# Water demand of an ALD cycle: $n/2$ molecules per metal atom, however the ligands split

## Result

A precursor $\mathrm{ML}_n$ deposits an oxide in alternating metal and water pulses. Per metal atom retained in the film, $x$ ligands leave as $\mathrm{HL}$ in the metal pulse and $n-x$ leave as $\mathrm{HL}$ in the water pulse. If the surface hydroxyl population is the same at the end of the cycle as at its start, the net water consumption $w$, the oxygen content $y$ of the deposited increment and the total release $h$ of $\mathrm{HL}$ are

$$
w=\frac n2,\qquad y=\frac n2,\qquad h=n,\qquad 0\le x\le n .
$$

The cycle as a whole obeys

$$
\mathrm{ML}_n+\frac n2\,\mathrm{H_2O}\;\longrightarrow\;\mathrm{MO}_{n/2}+n\,\mathrm{HL}.
$$

The split $x$ sets how the $\mathrm{HL}$ is shared between the pulses and how many hydroxyl groups are consumed and regenerated. It does not enter $w$, $y$ or $h$.

For trimethylaluminium, $\mathrm{M=Al}$, $\mathrm{L=CH_3}$ and $n=3$. The demand is 3/2 water molecules per aluminium atom, the increment is $\mathrm{AlO_{3/2}}$, which is half a formula unit of $\mathrm{Al_2O_3}$, and three methane molecules are released.

## Conventions

All amounts written in lower case are numbers per retained metal atom. The number of metal atoms retained in one cycle is $N_{\mathrm M}$. Each pulse includes the purge that follows it.

The net water consumption $w$ is the number of water molecules admitted minus the number that leave as water. Molecules that pass through unreacted cancel in this difference, and so do molecules that are taken up and later returned by condensation of hydroxyl groups. The amount admitted is therefore the demand $w$ plus the water that leaves.

The ligand $\mathrm L$ is counted as one unit. Hydrogen inside it is not counted as hydrogen: methane is one $\mathrm H$ plus one $\mathrm{CH_3}$. An asterisk marks a species bound to the solid. Thus $\mathrm{OH^*}$ is a hydroxyl group, $\mathrm{L^*}$ a bound ligand, and $\mathrm{O^*}$ an oxygen atom that carries no hydrogen, at the surface or beneath it.

## Premises

1. Every retained metal atom arrives as $\mathrm{ML}_n$, and no metal leaves the film. Precursor molecules that leave intact are not counted.
2. Ligands leave the solid as $\mathrm{HL}$ and in no other form, and the unit $\mathrm L$ stays whole. Apart from the precursor, water and $\mathrm{HL}$, no species carries atoms to or from the solid.
3. Water is exchanged between gas and solid in the water pulse, not in the metal pulse.
4. Between pulses, all counted hydrogen on the solid is in hydroxyl groups.
5. The water pulse removes all remaining ligands, and the deposited increment buries no hydrogen.
6. The cycle is steady: the number of hydroxyl groups at its end equals the number at its start.

## Proof from the whole cycle

Compare the solid at the start of a cycle with the solid at its end, and balance each kind of unit.

**Ligands.** Each retained metal atom brings $n$ ligands by premise 1. None remains by premise 5, and each leaves as one $\mathrm{HL}$ by premise 2. Hence

$$
h=n. \tag{1}
$$

**Hydrogen.** Each water molecule consumed brings two hydrogen atoms, and each $\mathrm{HL}$ removes one. By premises 4 to 6 the solid holds as much counted hydrogen at the end as at the start. Hence

$$
2w-h=0. \tag{2}
$$

**Oxygen.** The precursor and $\mathrm{HL}$ contain no counted oxygen, so all oxygen gained by the solid comes from water:

$$
y=w. \tag{3}
$$

Inserting (1) into (2) gives $w=n/2$, and (3) then gives $y=n/2$. These are three independent linear equations for three unknowns, so the solution is unique. The split $x$ appears in none of them. $\blacksquare$

The composition $\mathrm{MO}_{n/2}$ has been obtained from atom balances alone. It agrees with formal charges: with $\mathrm L$ counted as $-1$, the metal in $\mathrm{ML}_n$ has charge $+n$, and $n/2$ oxygen atoms of charge $-2$ balance the same $+n$ in the film. The formal oxidation state of the metal is thus unchanged.

## Proof from the two half-reactions

The same result follows when the hydroxyl population is tracked through the cycle, and this route shows where $x$ cancels.

**Metal pulse.** The release of $x$ molecules of $\mathrm{HL}$ needs $x$ hydrogen atoms. By premises 3 and 4 they come from hydroxyl groups, each of which becomes $\mathrm{O^*}$:

$$
\mathrm{ML}_n+x\,\mathrm{OH^*}\longrightarrow \mathrm{M^*}+x\,\mathrm{O^*}+(n-x)\,\mathrm{L^*}+x\,\mathrm{HL}. \tag{4}
$$

The hydroxyl population changes by $-x$.

**Water pulse.** Water brings $2w$ hydrogen atoms. The $n-x$ remaining ligands leave as $\mathrm{HL}$ and take $n-x$ of them. What is left is bound as hydroxyl, so the population changes by

$$
2w-(n-x). \tag{5}
$$

**Full cycle.** The sum of the two changes is

$$
\Delta_{\mathrm{OH}}=-x+2w-(n-x)=2w-n. \tag{6}
$$

A larger $x$ consumes more hydroxyl in the first pulse. It also leaves fewer ligands to take hydrogen in the second. The two effects are equal and opposite, so $x$ drops out.

Equation (6) uses premises 1 to 5. Adding premise 6 sets $\Delta_{\mathrm{OH}}=0$ and gives $w=n/2$. Conversely, $w=n/2$ gives $\Delta_{\mathrm{OH}}=0$. Under premises 1 to 5, a net consumption of $n/2$ is therefore both necessary and sufficient for steady regeneration.

## How the surface closes the balance

Simple replacement of each remaining ligand by a hydroxyl group would create $n-x$ groups, whereas $x$ are needed. The two numbers agree at $x=n/2$. For other values of $x$, further surface reactions must close the difference. Let the water pulse consist of

$$
\begin{aligned}
\text{(a)}\quad & \mathrm{L^*+H_2O\longrightarrow OH^*+HL},\\
\text{(b)}\quad & \mathrm{L^*+OH^*\longrightarrow O^*+HL},\\
\text{(c)}\quad & \mathrm{2\,OH^*\longrightarrow O^*+H_2O},
\end{aligned}
$$

with net extents $a$, $b$ and $c$ per retained metal atom. Reactions (a) and (b) run forward on balance, so $a\ge0$ and $b\ge0$. The extent $c$ may have either sign. A positive $c$ means condensation of hydroxyl groups, and a negative $c$ means hydrolysis of $\mathrm{O^*}$, in which one water molecule and one $\mathrm{O^*}$ form two hydroxyl groups.

Removal of all remaining ligands requires

$$
a+b=n-x, \tag{7}
$$

and restoration of the hydroxyl population requires

$$
a-b-2c=x. \tag{8}
$$

Adding (7) and (8) gives $2a-2c=n$. Water is consumed in (a) and returned in (c), so

$$
w=a-c=\frac n2. \tag{9}
$$

Two equations cannot fix three extents. With $c$ left free,

$$
a=\frac n2+c,\qquad b=\frac n2-x-c. \tag{10}
$$

The individual extents depend on the reaction path, but their combination $a-c$ does not.

The oxygen count closes as well. The metal pulse creates $x$ units of $\mathrm{O^*}$ by (4). The water pulse creates $b+c=n/2-x$ by (10). The sum is $n/2$, in agreement with $y$.

### Every split can be closed

The conditions $a\ge0$ and $b\ge0$ applied to (10) give

$$
-\frac n2\le c\le \frac n2-x. \tag{11}
$$

This interval contains at least one value for every $x\le n$. Its upper end corresponds to $b=0$, $a=n-x$ and $c=n/2-x$. Two cases follow.

- **$x<n/2$.** Ligand replacement makes more hydroxyl than is needed. On the path with $b=0$, $n-x$ water molecules are taken up and $n/2-x$ are returned by condensation. On the path with $c=0$, $n/2$ molecules are taken up and none is returned. Both paths have the same net consumption.
- **$x>n/2$.** Ligand replacement makes too little hydroxyl. The upper limit in (11) is negative, so within this reaction set at least $x-n/2$ units of $\mathrm{O^*}$ must be hydrolysed. The metal pulse has created $x$ such units, so the stoichiometric supply suffices.

For $n=3$ the path with $b=0$ reads:

| $x$ | (a) ligand replacement | (c) condensation | $w=a-c$ |
|---:|---:|---:|---:|
| 1 | 2 | 1/2 | 3/2 |
| 3/2 | 3/2 | 0 | 3/2 |
| 2 | 1 | −1/2 | 3/2 |

The negative entry is hydrolysis of $\mathrm{O^*}$.

## Consequences

### Mixed surface sites

A single metal atom loses a whole number of ligands in the metal pulse, but different atoms may lose different numbers. Let a fraction $f_j$ of the retained atoms lose $x_j$ ligands, with $\sum_j f_j=1$. The hydroxyl consumption per metal atom is then $\bar x=\sum_j f_jx_j$, and the ligands left number $\sum_j f_j(n-x_j)=n-\bar x$. Equations (4) to (6) hold with $\bar x$ in place of $x$. A fractional $x$ is such a mean, and the distribution behind it does not affect $w$.

### Cycles that are not individually steady

Let $N_{\mathrm M}$ be the same in each of $k$ cycles, while $x_i$ and $w_i$ vary from cycle to cycle. Let $\Theta_i$ be the number of hydroxyl groups after cycle $i$. Equation (6) gives $\Theta_i-\Theta_{i-1}=N_{\mathrm M}(2w_i-n)$. Summing over all cycles and dividing by $2kN_{\mathrm M}$ gives

$$
\frac1k\sum_{i=1}^{k}w_i=\frac n2+\frac{\Theta_k-\Theta_0}{2kN_{\mathrm M}}. \tag{12}
$$

If the population stays between zero and a fixed maximum $\Theta_{\max}$, the last term has magnitude at most $\Theta_{\max}/(2kN_{\mathrm M})$. It tends to zero as $k$ grows. The mean demand therefore tends to $n/2$ even when premise 6 fails in each separate cycle.

### Retained ligands and hydrogen

Replace premises 4 to 6 by the following: per metal atom, the solid gains $\lambda$ ligands and $\eta$ counted hydrogen atoms in a cycle. The ligand balance becomes $h=n-\lambda$, and the hydrogen balance becomes $2w-h=\eta$. Together with $y=w$ they give

$$
w=y=\frac{n-\lambda+\eta}{2}. \tag{13}
$$

Each retained ligand lowers the demand by half a water molecule, and each retained hydrogen atom raises it by half a molecule. The split between pulses is still absent. It can influence $w$ through $\lambda$ and $\eta$, if these depend on it.

### Other hydride co-reactants

Let the co-reactant be $\mathrm{ZH}_m$, and let the hydrogen consumed in the metal pulse be bound to $\mathrm Z$ at the surface. With the other premises carried over, the hydrogen balance is $mw=n$ and the balance of $\mathrm Z$ is $y=w$. The demand is $n/m$ and the film is $\mathrm{MZ}_{n/m}$. For ammonia, $m=3$, so trimethylaluminium would need one molecule per aluminium atom and would give $\mathrm{AlN}$.

### What the split does change: the mass steps

Let $m_{\mathrm P}$, $m_{\mathrm W}$ and $m_{\mathrm{HL}}$ be the masses of one precursor formula unit, one water molecule and one $\mathrm{HL}$ molecule. In the steady cycle the mass gains per retained metal atom are

$$
\Delta m_1=m_{\mathrm P}-x\,m_{\mathrm{HL}},\qquad
\Delta m_2=\frac n2m_{\mathrm W}-(n-x)\,m_{\mathrm{HL}} \tag{14}
$$

in the metal and water pulse respectively. Their sum is

$$
\Delta m_1+\Delta m_2=m_{\mathrm P}+\frac n2m_{\mathrm W}-n\,m_{\mathrm{HL}}=m_{\mathrm M}+\frac n2m_{\mathrm O}, \tag{15}
$$

where $m_{\mathrm M}$ and $m_{\mathrm O}$ are the masses of the metal and oxygen atoms. The last step uses $m_{\mathrm P}=m_{\mathrm M}+n\,m_{\mathrm L}$, $m_{\mathrm W}=2m_{\mathrm H}+m_{\mathrm O}$ and $m_{\mathrm{HL}}=m_{\mathrm H}+m_{\mathrm L}$. The total is independent of $x$, while each separate step varies with it. Setting $\Delta m_2=0$ gives the split at which the water pulse leaves the mass unchanged:

$$
x_0=n\left(1-\frac{m_{\mathrm W}}{2m_{\mathrm{HL}}}\right). \tag{16}
$$

Below $x_0$ the water pulse removes mass, and above $x_0$ it adds mass.

## Numerical illustration: trimethylaluminium and water

Consider one planar face of a wafer of diameter 300 mm. The model assumes that 4 aluminium atoms per nm² are retained in each steady cycle. It compares three assumed mean splits, $x=$ 1, 1.5 and 2, at this same loading, with enough hydroxyl groups present for each.

The face has area $A=\pi D^2/4=$ 707 cm². The retained aluminium is

$$
N_{\mathrm{Al}}=qA,
$$

where $q$ is the assumed loading. This is 2.83 × 10¹⁷ atoms, or 4.70 × 10⁻⁷ mol. Equation (5) with $n=3$, set equal to the $x$ hydroxyl groups to be restored, gives $w$ for each split. Multiplication by the amount of aluminium gives the water column below. The methane columns are $x$ and $3-x$ times the amount of aluminium.

| Assumed $x$ | OH consumed and regenerated (nm⁻²) | CH₄ in metal pulse (mol) | CH₄ in water pulse (mol) | Net H₂O (mol) |
|---:|---:|---:|---:|---:|
| 1 | 4 | 4.70 × 10⁻⁷ | 9.39 × 10⁻⁷ | 7.04 × 10⁻⁷ |
| 1.5 | 6 | 7.04 × 10⁻⁷ | 7.04 × 10⁻⁷ | 7.04 × 10⁻⁷ |
| 2 | 8 | 9.39 × 10⁻⁷ | 4.70 × 10⁻⁷ | 7.04 × 10⁻⁷ |

The hydroxyl turnover and the methane split change from row to row. The water demand is the same in all three rows, and the methane of the two pulses adds up to 1.41 × 10⁻⁶ mol in each.

The masses give a second account of the same cycles. With atomic masses of 26.982 amu for Al, 12.011 amu for C, 1.008 amu for H and 15.999 amu for O, equation (14) yields the following gains per retained aluminium atom:

| Assumed $x$ | Metal pulse (amu) | Water pulse (amu) | Sum (amu) |
|---:|---:|---:|---:|
| 1 | 56.04 | -5.06 | 50.98 |
| 1.5 | 48.02 | 2.96 | 50.98 |
| 2 | 40.00 | 10.98 | 50.98 |

The water pulse removes mass in the first row and adds mass in the other two. Equation (16) places the change of sign at $x_0=$ 1.32. The sum equals the mass of $\mathrm{AlO_{3/2}}$ in every row. At the assumed loading it corresponds to a film gain of 3.39 × 10⁻⁸ g/cm² per cycle.

The plot below shows the mass gains of equation (14) and their sum against the split $x$, for trimethylaluminium and water with $n=3$. As $x$ grows, the metal pulse adds less mass and the water pulse gains by the same amount, so the sum stays at 50.98 amu. The water-pulse line crosses zero at $x_0$.

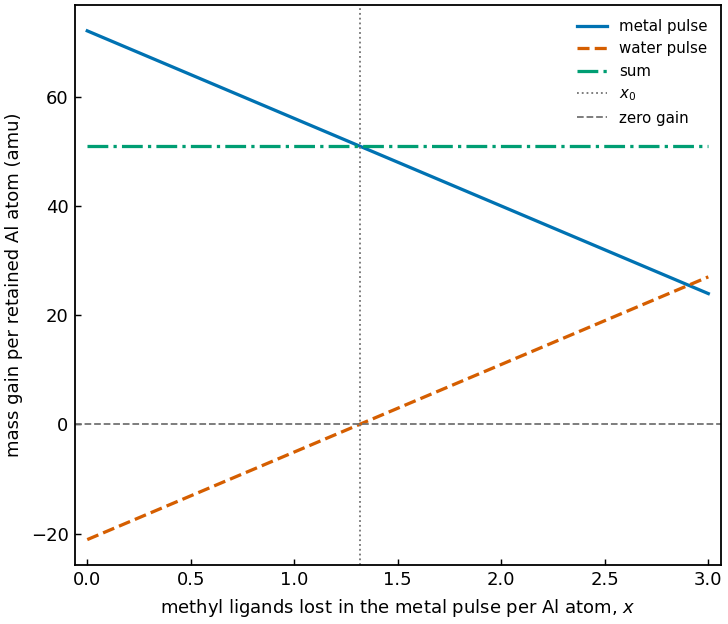

For this model wafer, the net water demand is thus **7.04 × 10⁻⁷ mol per cycle** for each of the three splits.